# Device-to-device scatter of stress-induced leakage: limits and scaling

Two capacitors with the same area, thickness and mean trap density differ in leakage because their traps differ in number and depth. For a thick film the relative variance of the leakage is

$$S_\infty=\frac{4k}{\pi^2NA},$$

where $N$ is the trap density per volume, $A$ the area and $k$ the decay constant of the electron amplitude in the oxide. This page derives the result for any thickness $d$ and then follows each parameter to its small and large limits.

## Model and conventions

- Traps are placed independently and uniformly. Their number in a device is Poisson distributed with mean $n=NAd$.
- Leakage means the sum of the one-trap currents. Direct tunnelling and trap-to-trap hops are left out.
- All traps have the same energy, and $k$ is the same throughout the film. Tunnelling probabilities therefore decay as $e^{-2k\times\text{distance}}$.
- At the trap energy the emitting electrode is full and the receiving one is empty.
- Depth $u$ is measured from mid-oxide, so $-d/2<u<d/2$.

A trap fills at rate $c_L(1-f)$ and empties at rate $c_Rf$, where $f$ is its mean occupation. In the steady state these rates are equal, and the current is $q\,c_Lc_R/(c_L+c_R)$, with $q$ the elementary charge. With $c_L=c_0e^{-2k(d/2+u)}$ and $c_R=c_0e^{-2k(d/2-u)}$ this becomes

$$i(u)=\frac{i_0}{\cosh 2ku},\qquad i_0=\tfrac12\,q\,c_0\,e^{-kd}.$$

The current is largest at mid-oxide, where the two rates match. Away from it, the slower step limits the current.

## What dimensional analysis gives

The relative variance is $S=\operatorname{Var}(I)/\langle I\rangle^2$. It has no unit, so $i_0$, the one quantity that contains a current, drops out. Four quantities remain, all built from length: $N$, $A$, $k$ and $d$. They form three dimensionless groups, for example $NAd$, $kd$ and $k^2A$.

Independence removes two of these freedoms:

1. Join $m$ equal, independent capacitors. Mean and variance both grow by the factor $m$, so $S$ falls as $1/m$. Hence $S\propto1/A$.
2. Overlay $m$ independent trap populations of equal density in one film. The same argument gives $S\propto1/N$.

The remaining form is

$$S=\frac{k}{NA}\,F(kd).$$

The function $F$ of one variable has to come from the model.

## The full expression

For a Poisson number of independent traps, the average over number and depth gives

$$\ln\langle e^{tI}\rangle=NA\int_{-d/2}^{d/2}\left(e^{t\,i(u)}-1\right)du .$$

The $m$-th derivative at $t=0$ is the $m$-th cumulant, $\kappa_m=NA\int i^m\,du$. The first is the mean, the second the variance and the third the third central moment. With $y=2ku$,

$$\langle I\rangle=\frac{NAi_0}{k}\,G(kd),\qquad \operatorname{Var}(I)=\frac{NAi_0^2}{k}\tanh kd,\qquad G(x)=\arctan(\sinh x).$$

Therefore

$$S=\frac{k}{NA}\,\frac{\tanh kd}{G(kd)^2},\qquad F(x)=\frac{\tanh x}{G(x)^2}.$$

It helps to write the same result per mean trap number:

$$S=\frac{g(kd)}{n},\qquad g(x)=\frac{x\tanh x}{G(x)^2}.$$

Here $g=\langle i^2\rangle/\langle i\rangle^2$, averaged over depth. The mean square is at least the square of the mean, so $g\ge1$. Scatter in trap depth adds to scatter in trap number.

## Thickness and decay constant

Both parameters enter the shape function through $x=kd$.

### Small $kd$: every trap counts alike

The expansions are

$$\frac{\tanh x}{x}=1-\frac{x^2}{3}+\frac{2x^4}{15}+\dots,\qquad \frac{G(x)^2}{x^2}=1-\frac{x^2}{3}+\frac{x^4}{9}+\dots$$

In their ratio the quadratic terms cancel, which leaves

$$S=\frac{1}{NAd}\left[1+\frac{(kd)^4}{45}+O\big((kd)^6\big)\right].$$

The leading term is the Poisson scatter of the trap number. The correction is of fourth order because $i(u)$ differs from its maximum by a term in $u^2$, and the relative variance of $i$ is quadratic in that difference.

At fixed $d$, the limit of small $k$ is independent of $k$. At fixed $k$, the limit of small $d$ grows as $1/d$.

### Large $kd$: the middle of the film decides

For large $x$, $G(x)=\pi/2-2\arctan(e^{-x})$ and $\tanh x=1-2e^{-2x}+\dots$, so

$$S=\frac{4k}{\pi^2NA}\left[1+\frac{8}{\pi}e^{-kd}+O(e^{-2kd})\right].$$

At fixed $k$, the scatter tends to a constant as $d$ grows. At fixed $d$, it becomes proportional to $k$.

The slope shows how the constant is approached:

$$\frac{d\ln F}{dx}=\frac{1}{\cosh x}\left(\frac{1}{\sinh x}-\frac{2}{G(x)}\right)<0.$$

The sign follows from $G(x)<x<\sinh x$. A thicker film at the same $N$, $A$ and $k$ thus has a smaller relative variance, but it cannot go below $S_\infty$.

The reason is the width of the active layer. In the thick limit, half of the mean current comes from the central slab whose edges satisfy $\sinh(2k|u|)=1$. Its full width is $\operatorname{arsinh}(1)/k$, whatever the thickness. Traps added near the electrodes raise $n$ but add exponentially little current compared with a trap at mid-oxide.

### Crossover

The two leading laws, $1/(NAd)$ and $4k/(\pi^2NA)$, meet at

$$kd=\frac{\pi^2}{4}.$$

There the full expression is 1.24 times their common value. It lies 1 % above the thin-film law at $kd=$ 0.873 and 1 % above the thick-film law at $kd=$ 5.54.

Compared with the two leading laws, the full expression lies above both, following the thin-film law at small $kd$ and levelling off to the thick-film law at large $kd$. All three are plotted against $kd$ as $NAS/k$, so the curves hold for any fixed $N$ and $A$. The vertical line marks the crossover, where the two laws meet and the full expression passes smoothly from one to the other.

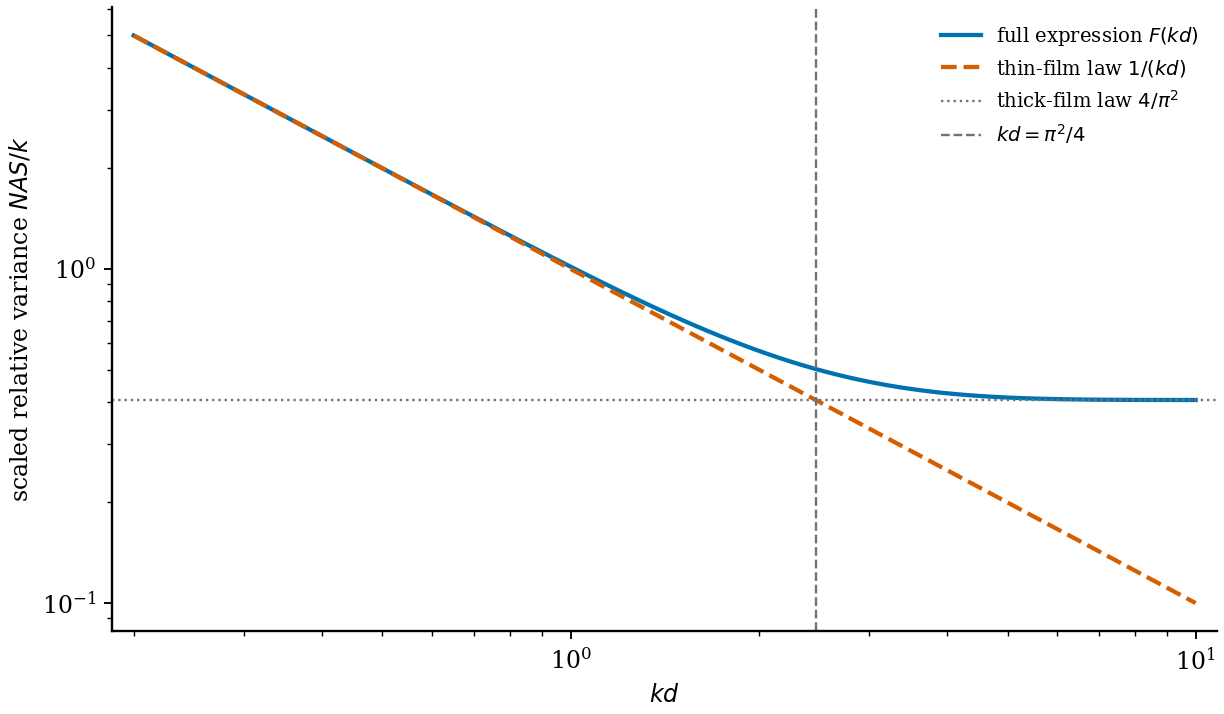

The crossover also supplies a simple picture. In a thick film, $1/S_\infty=NA\,\pi^2/(4k)$ is the number of equal traps that would give the same scatter. It is the mean number of traps in a layer of thickness $\pi^2/(4k)$.

## Area and trap density

$S$ is proportional to $1/(NA)$ at every value of $NA$, so its power law has no crossover. What changes is the distribution behind it.

### Many traps

The skewness is $\kappa_3/\kappa_2^{3/2}$. In a thick film $\kappa_3=\pi NAi_0^3/(4k)$, which gives

$$\gamma=\frac{\pi}{4}\sqrt{\frac{k}{NA}}=\frac{\pi^2}{8}\sqrt{S_\infty}.$$

The standardised cumulants $\kappa_m/\kappa_2^{m/2}$ scale as $(NA)^{1-m/2}$. Those with $m\ge3$ vanish for large $NA$, and the distribution tends to a Gaussian. The skewness is the leading correction, and its positive sign means a longer tail towards high leakage.

### Few traps

A device has no trap with probability $e^{-n}$. For small $n$ most devices carry no trap current, and $S=g/n$ combines the contrast between empty and occupied devices with the scatter among the occupied ones. To separate out the latter, let $p=1-e^{-n}$ be the fraction of devices with at least one trap. Restricting the average to these devices divides both $\langle I\rangle$ and $\langle I^2\rangle$ by $p$, so their relative variance is

$$C=p\,(1+S)-1 .$$

Its limits at fixed $kd$ are

$$C=g-1+n\left(1-\frac g2\right)+O(n^2)\quad(n\to0),$$

$$C=\frac gn-e^{-n}\left(1+\frac gn\right)\quad(\text{any }n,\ \text{useful for large }n).$$

For few traps, $C$ tends to a constant that comes from the depth of a single trap. In a thick film this constant is $4kd/\pi^2-1$ up to exponentially small terms, so it grows with thickness. This is opposite to the trend of $S$ at fixed $N$ and $A$.

### Crossovers

Two different marks are useful:

- **Standard deviation equals mean:** $S=1$. In a thick film this happens at $NA=4k/\pi^2$.
- **Single-trap scatter gives way to averaging:** the leading terms $g-1$ and $g/n$ meet at $n=g/(g-1)$, for $g>1$.

## Numbers for a nanoscale HfO₂ capacitor

The model capacitor has 10¹⁹ traps per cm³, a square area of side 20 nm and a thickness of 5 nm. The decay constant is assumed to be $k=$ 2 nm⁻¹. The results below belong to this model and are not measured properties of HfO₂.

The film has $kd=$ 10 and a mean of 20 traps. The thick-film law gives $S_\infty=$ 0.203, hence a relative standard deviation of 45.0 %. The full expression exceeds $S_\infty$ by a fraction 1.16 × 10⁻⁴, and the leading correction $(8/\pi)e^{-kd}$ predicts 1.16 × 10⁻⁴. The skewness is 0.555.

The equivalent number of equal traps is 4.93, well below the mean number present. Half of the mean current comes from a central slab 0.441 nm wide, which holds 1.76 traps on average.

Varying the thickness at fixed $N$, $A$ and $k$ gives:

| $d$ (nm) | $kd$ | Thin law $1/(NAd)$ | Thick law $S_\infty$ | Full $S$ |
|---|---|---|---|---|
| 0.5 | 1 | 0.500 | 0.203 | 0.508 |
| 1 | 2 | 0.250 | 0.203 | 0.284 |
| 2.5 | 5 | 0.100 | 0.203 | 0.206 |
| 5 | 10 | 0.0500 | 0.203 | 0.203 |

The crossovers follow by changing one parameter and holding the others at the values above:

| Parameter varied | Criterion | Crossover |
|---|---|---|
| Thickness | thin law = thick law | 1.23 nm |
| Decay constant | thin law = thick law | 0.493 nm⁻¹ |
| Area | $S_\infty=1$ | 81.1 nm² |
| Trap density | $S_\infty=1$ | 2.03 × 10¹⁸ cm⁻³ |
| Area | $g-1=g/n$ | 26.6 nm² |
| Trap density | $g-1=g/n$ | 6.64 × 10¹⁷ cm⁻³ |

To see the few-trap regime, lower the density to 10¹⁷ cm⁻³ in the same capacitor. The mean trap number is then 0.200, and 18.1 % of the devices hold at least one trap. Over all devices $S=$ 20.3. Among occupied devices $C=$ 2.85. The limit $g-1$ gives 3.05, and adding the term linear in $n$ gives 2.85.

For a design target at the original density, set the relative standard deviation to 10 %. The thick-film law then requires

$$A=\frac{4k}{\pi^2N\,\sigma_{\mathrm{rel}}^2},$$

where $\sigma_{\mathrm{rel}}=\sqrt{S_\infty}$. This is a square of side 90.0 nm. Halving $\sigma_{\mathrm{rel}}$ requires four times the area, or twice the side.